\noindent\textbf{Student.} Writing a high level back into a DRAM cell means charging a capacitor through a transistor. I would replace the transistor by a resistor and get an exponential. Why should the write-back time need more than that?

\medskip\noindent\textbf{Lecturer.} Because the conductance of the channel changes as the cell charges. Let us fix the premises. An n-channel access transistor of width $W$ and length $L$ joins a bitline, held at $V_B$, to a storage node at voltage $V$ with constant capacitance $C_s$. The gate is held at the boosted wordline voltage $V_{PP}$. Voltages are measured from the low level of the bitline, and the body is at a fixed potential. Where the channel has potential $u$, we take the threshold for the gate-to-channel voltage to be $V_{T0}+(n-1)u$, with a constant body factor $n\ge 1$. With $C_{ox}$ the gate capacitance per area, the mobile electron charge per area has the magnitude
\begin{equation}
Q(u)=C_{ox}\,(V_{PP}-V_{T0}-nu)=nC_{ox}\,(V_m-u),\qquad V_m=\frac{V_{PP}-V_{T0}}{n}.
\label{eq:charge}
\end{equation}
Thus $V_m$ is the potential at which the channel runs out of electrons. We take the current to be a drift current with a field-independent mobility $\mu$. We also take it to be quasi-static: it has the same value all along the channel, and all of it charges $C_s$.

\medskip\noindent\textbf{Student.} Then a channel lying at one potential $u$ would have the conductance
\begin{equation}
g(u)=\mu\frac{W}{L}\,Q(u)=n\beta\,(V_m-u),\qquad \beta=\mu C_{ox}\frac{W}{L}.
\label{eq:g}
\end{equation}
But its two ends lie at different potentials. Which one do I use?

\medskip\noindent\textbf{Lecturer.} Both, and they make up the whole model: two sites and one link. Define the deficit $x$ of the cell and the boost margin $\Delta$ by
\begin{equation}
x=V_B-V,\qquad \Delta=V_m-V_B.
\label{eq:defs}
\end{equation}
The write starts at the deficit $x_0$, and we require $0<x\le x_0$ and $\Delta\ge 0$, so that $Q$ is nowhere negative. The bitline site has $g_B=n\beta\Delta$, and the storage site has $g_S=n\beta(\Delta+x)$. Give the link their arithmetic mean. The current into the cell is then
\begin{equation}
I=\frac{g_B+g_S}{2}\,x=\frac{n\beta}{2}\,x\,(x+2\Delta),
\label{eq:current}
\end{equation}
and the charge balance $C_s\,dV/dt=I$ becomes
\begin{equation}
\frac{dx}{dt}=-k\,x\,(x+2\Delta),\qquad k=\frac{n\beta}{2C_s}.
\label{eq:ode}
\end{equation}

\medskip\noindent\textbf{Student.} That is nonlinear, so I have lost my exponential.

\medskip\noindent\textbf{Lecturer.} You recover it in the reciprocal deficit $w=1/x$. Dividing Eq.~\eqref{eq:ode} by $-x^2$ gives the linear equation
\begin{equation}
\frac{dw}{dt}=k\,(1+2\Delta w).
\label{eq:linear}
\end{equation}
For $\Delta>0$ the combination $1+2\Delta w$ therefore grows exponentially:
\begin{equation}
1+\frac{2\Delta}{x}=\left(1+\frac{2\Delta}{x_0}\right)e^{t/\tau},\qquad \tau=\frac{1}{2k\Delta}=\frac{C_s}{n\beta\Delta}.
\label{eq:solution}
\end{equation}
Take the logarithm and restore $\Delta=V_m-V_B$. The time to write from $x_0$ to $x$ is
\begin{equation}
t=\frac{C_s}{n\beta\,(V_m-V_B)}\,
\ln\frac{x_0\,[x+2(V_m-V_B)]}{x\,[x_0+2(V_m-V_B)]}.
\label{eq:time}
\end{equation}

\medskip\noindent\textbf{Student.} I distrust the arithmetic mean. Two half-channels in series, with conductances $2g_B$ and $2g_S$, would give the harmonic mean, and that vanishes when $\Delta=0$. Your link still conducts there.

\medskip\noindent\textbf{Lecturer.} Your construction gives each half of the length the conductance of its end. Let the continuous channel decide. With $y$ running from the storage end to the bitline end, the drift current is $I=\mu WQ\,du/dy=L\,g(u)\,du/dy$. Since $I$ does not depend on $y$, integration over the length gives the general statement, for any $g$ that is positive below $V_B$:
\begin{equation}
I(x)=\int_{V_B-x}^{V_B}g(u)\,du,\qquad t=C_s\int_x^{x_0}\frac{ds}{I(s)}.
\label{eq:general}
\end{equation}
The conductance is averaged over potential. The average of a linear function over an interval is the mean of its two end values, so Eq.~\eqref{eq:general} with Eq.~\eqref{eq:g} returns Eq.~\eqref{eq:current}. The two-site model and the continuous channel have the same current at every deficit, and hence the same write-back time.

\medskip\noindent\textbf{Student.} Two sites agree with infinitely many. Could three or ten give something else?

\medskip\noindent\textbf{Lecturer.} Divide the channel into $N$ equal links, with site potentials $u_0=V,\ldots,u_N=V_B$. Each link is shorter by the factor $N$, so it carries
\begin{equation}
I=N\,\frac{g(u_j)+g(u_{j+1})}{2}\,(u_{j+1}-u_j)
=\frac{Nn\beta}{2}\left[(V_m-u_j)^2-(V_m-u_{j+1})^2\right].
\label{eq:chain}
\end{equation}
Add the $N$ equations. The interior squares cancel, $N$ divides out, and what remains is $I=(n\beta/2)[(\Delta+x)^2-\Delta^2]$, which is Eq.~\eqref{eq:current} again. Because every link carries the same current, the squares fall in equal steps:
\begin{equation}
(V_m-u_j)^2=\left(1-\frac{j}{N}\right)(\Delta+x)^2+\frac{j}{N}\,\Delta^2.
\label{eq:profile}
\end{equation}
Extra sites resolve the potential profile and leave the current unchanged.

\medskip\noindent\textbf{Student.} Then would two sites serve for any charge law?

\medskip\noindent\textbf{Lecturer.} No. Write $G(x)=g(V_B-x)$ for a differentiable law, and demand that the two currents agree at every deficit:
\begin{equation}
\frac{x}{2}\,[G(0)+G(x)]=\int_0^x G(s)\,ds.
\label{eq:demand}
\end{equation}
Differentiation gives $xG'(x)=G(x)-G(0)$. This says that $[G(x)-G(0)]/x$ is constant, so $G$ must be linear. If you add a term $cx^2$ to $G$, for example, the two-site current exceeds that of the continuous channel by $cx^3/2-cx^3/3=cx^3/6$. The agreement rests on the linear charge law of Eq.~\eqref{eq:charge}.

\medskip\noindent\textbf{Student.} Here is a worse objection. The prefactor in Eq.~\eqref{eq:time} diverges as $V_B$ approaches $V_m$. Does the cell become impossible to write when the margin is used up?

\medskip\noindent\textbf{Lecturer.} The logarithm goes to zero at the same time. Set $\Delta=0$ in Eq.~\eqref{eq:linear}: then $w$ grows at the constant rate $k$, and we obtain the algebraic law
\begin{equation}
t_0=\frac{2C_s}{n\beta}\left(\frac{1}{x}-\frac{1}{x_0}\right),\qquad\text{or}\qquad x=\frac{x_0}{1+kx_0t_0}.
\label{eq:algebraic}
\end{equation}
To see that Eq.~\eqref{eq:time} joins it continuously, write the time as an integral:
\begin{equation}
t=\frac{J(\Delta)}{k},\qquad J(\Delta)=\int_x^{x_0}\frac{ds}{s\,(s+2\Delta)}.
\label{eq:J}
\end{equation}
For $s\ge x$ the denominator lies between $s^2$ and $s^2(1+2\Delta/x)$. Therefore
\begin{equation}
\frac{t_0}{1+2\Delta/x}\le t\le t_0.
\label{eq:bounds}
\end{equation}
At a fixed final deficit the two bounds meet as $\Delta\to0$, so $t\to t_0$. The integrand also shows that $t$ decreases strictly as $\Delta$ grows at fixed $k$.

\medskip\noindent\textbf{Student.} Yet for any positive margin Eq.~\eqref{eq:solution} ends in an exponential tail, while Eq.~\eqref{eq:algebraic} ends in a power law. How can one turn into the other?

\medskip\noindent\textbf{Lecturer.} Ask how long it takes to halve the deficit, from $x$ to $x/2$. Equation~\eqref{eq:time} gives
\begin{equation}
t_{1/2}=\tau\,\ln\frac{x+4\Delta}{x+2\Delta}.
\label{eq:half}
\end{equation}
For $x\gg2\Delta$ this tends to $1/(kx)$, so each halving takes twice as long as the one before. For $x\ll2\Delta$ it tends to the constant $\tau\ln2$. The change takes place around $x=2\Delta$, where the two terms of the current in Eq.~\eqref{eq:current} are equal. As the margin shrinks, the exponential tail retreats to ever smaller deficits, and it eventually lies beyond any fixed target.

\medskip\noindent\textbf{Student.} So my resistor describes the tail, and it is the bitline site alone, since $\tau=C_s/g_B$.

\medskip\noindent\textbf{Lecturer.} Yes. It predicts $t_R=\tau\ln(x_0/x)$, and Eq.~\eqref{eq:time} can be written as
\begin{equation}
t=t_R-\tau\,\ln\frac{x_0+2\Delta}{x+2\Delta}.
\label{eq:resistor}
\end{equation}
Your estimate is too long, and it diverges as $\Delta\to0$ while $t$ stays finite. The storage site alone fails in the other direction: its current $g_Sx$ is $n\beta x^2$ at $\Delta=0$, which gives half of $t_0$. Neither end can be dropped.

\medskip\noindent\textbf{Student.} Now cool the cell. If the mobility rises on cooling, then $\beta$ rises, and $t$ is proportional to $1/\beta$. Should the cold write not be the faster one?

\medskip\noindent\textbf{Lecturer.} That depends on what the threshold does to the margin. Take a model cell in which $C_s$ and $n$ do not depend on temperature, and assume
\begin{equation}
\beta(T)=\beta_w\left(\frac{T_w}{T}\right)^{p},\qquad V_{T0}(T)=V_{T0,w}+\kappa\,(T_w-T),
\label{eq:temperature}
\end{equation}
where the index $w$ marks the warm state, at $T_w=300$~K. The assumed parameters are $C_s=10$~fF, $n=1.2$, $\beta_w=20~\mu\mathrm{A/V^2}$, $V_{T0,w}=0.8$~V, $p=1.5$ and $\kappa=1$~mV/K, so all the results that follow belong to this model. The cold state, with index $c$, is at $T_c=200$~K. Cooling multiplies $\beta$ by 1.84 and lowers the margin by $\kappa(T_w-T_c)/n=83.3$~mV.

Let the bitline be at $V_B=1.0$~V, and write from $x_0=1.0$~V to $x=20$~mV. The cold margin vanishes at $V_{PP}=V_{T0}(T_c)+nV_B=2.10$~V. Equation~\eqref{eq:time} gives the following times, with Eq.~\eqref{eq:algebraic} for the last cold entry.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V_{PP}$ (V) & $\Delta_w$ (mV) & $t_w$ (ns) & $\Delta_c$ (mV) & $t_c$ (ns)\\
\hline
2.70 & 583.3 & 2.36 & 500.0 & 1.47\\
2.40 & 333.3 & 3.78 & 250.0 & 2.59\\
2.20 & 166.7 & 6.46 & 83.3 & 5.66\\
2.12 & 100.0 & 9.23 & 16.7 & 12.9\\
2.10 & 83.3 & 10.4 & 0 & 22.2\\
\hline
\end{tabular}
\end{center}

\medskip\noindent\textbf{Student.} I am right in the first three rows and wrong in the last two. What reverses the order?

\medskip\noindent\textbf{Lecturer.} Equation~\eqref{eq:J} separates the two effects:
\begin{equation}
\frac{t_c}{t_w}=\frac{\beta_w}{\beta_c}\,\frac{J(\Delta_c)}{J(\Delta_w)}.
\label{eq:ratio}
\end{equation}
At large boost $J$ approaches $\ln(x_0/x)/(2\Delta)$. The two margins differ by a fixed amount, so the ratio of the integrals tends to one and the larger $\beta$ wins. At zero cold margin that ratio is 3.93, which exceeds the gain of 1.84 in $\beta$. In between, the two times are equal at $V_{PP}=2.163$~V, where both are 7.48 ns.

Equation~\eqref{eq:ratio} sets the gain in $\beta$ against the loss of margin, and you can see the outcome in the plot of both times against $V_{PP}$, for the write from $x_0=1.0$~V to $x=20$~mV at $V_B=1.0$~V. To the right of the crossing the cold cell is the faster. To the left its time climbs steeply toward the finite limit of 22.2~ns at $V_{PP}=2.10$~V, where the warm cell still has some margin and needs only 10.4~ns.

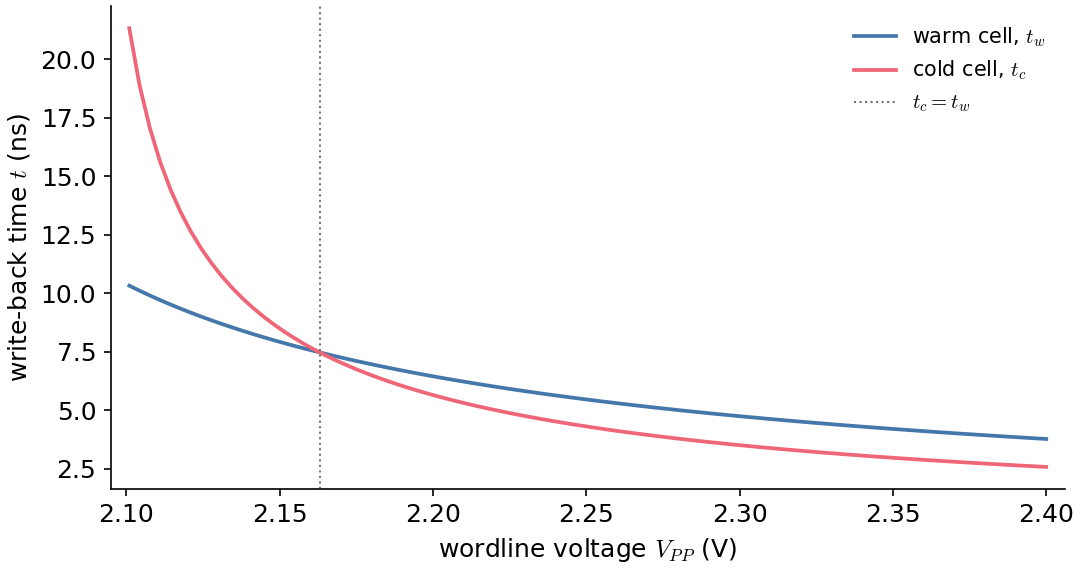

\medskip\noindent\textbf{Student.} I want to see the two sites tested against the longer chains in numbers. Take the cold cell in the fourth row.

\medskip\noindent\textbf{Lecturer.} At the start of that write, Eq.~\eqref{eq:current} gives $I=22.78~\mu$A. Now insert a middle site and adjust its potential until the two links of Eq.~\eqref{eq:chain} carry equal currents. It settles at 0.298 V, in agreement with Eq.~\eqref{eq:profile}, and the current is $22.78~\mu$A. For the continuous channel, numerical evaluation of both integrals in Eq.~\eqref{eq:general} gives a write-back time of 12.90 ns, and the two-site formula gives 12.90 ns.

That time lies between the bounds of Eq.~\eqref{eq:bounds}, which are 8.34 ns and 22.2 ns. Your resistor gives 53.2 ns. Here $2\Delta_c=33.3$~mV lies between the final and initial deficits, so the write passes from the range where the quadratic term of the current is the larger into the range where the linear term is.

\medskip\noindent\textbf{Student.} Suppose I am allowed 10 ns for the write. How far can I reduce the boost?

\medskip\noindent\textbf{Lecturer.} As $\Delta$ grows from zero, $t$ falls strictly from $t_0$ toward zero. Your allowance is below $t_0$ at both temperatures, so at each there is one margin that just meets it. Solving Eq.~\eqref{eq:time} gives 88.5 mV for the warm cell and 30.3 mV for the cold one. The wordline voltage follows from
\begin{equation}
V_{PP}=V_{T0}(T)+n\,(V_B+\Delta),
\label{eq:boost}
\end{equation}
and is 2.106 V warm and 2.136 V cold.

\medskip\noindent\textbf{Student.} So the cold cell needs the smaller margin but the higher wordline voltage.

\medskip\noindent\textbf{Lecturer.} Yes, because its threshold has risen by more than $n$ times the margin it saves. If you chose the warm value of $V_{PP}$, the cold margin would shrink to 5.2 mV and the cold write would take 17.8 ns. With the linear charge law, constant mobility, quasi-static drift current and fixed line voltages that we assumed, the model cell meets your allowance at both temperatures when $V_{PP}$ is at least 2.136 V.